Compressing germanium along [001] splits its uppermost valence states. Let $s$ be this splitting as extrapolated from low stress, in proportion to the stress. The holes at the band edge then have one mass along the compression axis, $m_\parallel$, and another across it, $m_\perp$. A band model with typical germanium parameters gives both exactly, for any ratio of $s$ to the spin-orbit splitting $D$. The dashed lines are the simple formulas, linear in $s/D$.

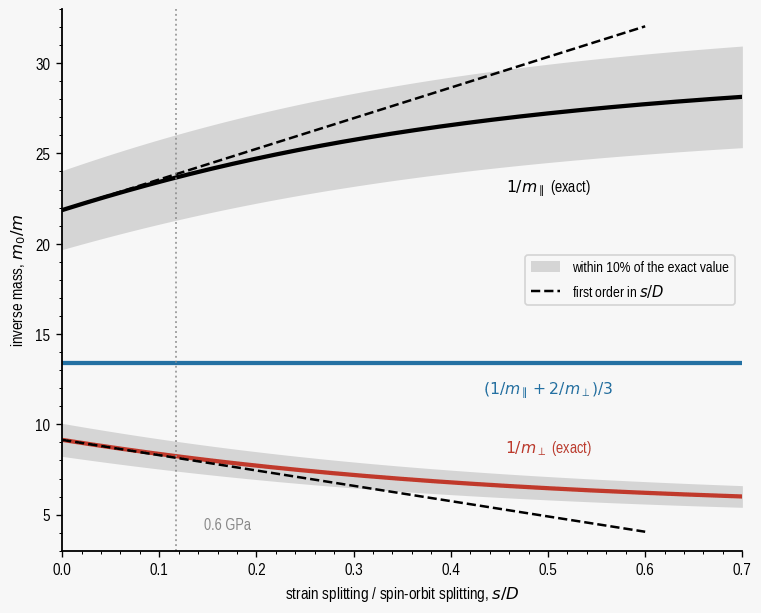

**Exercise.** Up to what stress do both linear formulas give the inverse mass to within 10%? Which one sets the limit, and why that one?

**Solution.** Follow each dashed line to the edge of its grey band. The upper one leaves near $s/D = 0.46$, the lower one already near $0.33$. The dotted line at about $0.12$ marks 0.6 GPa, so the common range runs from zero to

$$0.6\ \text{GPa}\times\frac{0.33}{0.12}\approx 1.7\ \text{GPa}.$$

The transverse mass sets the limit, although its dashed line strays less from the exact curve. The blue average is constant, and the dashed lines keep it too: at $s/D=0.6$ they give $(32+2\times4)/3\approx13.3$. The transverse error is therefore always half the longitudinal one. But near the limit $1/m_\perp$ is almost four times smaller than $1/m_\parallel$, so its relative error is nearly twice as large.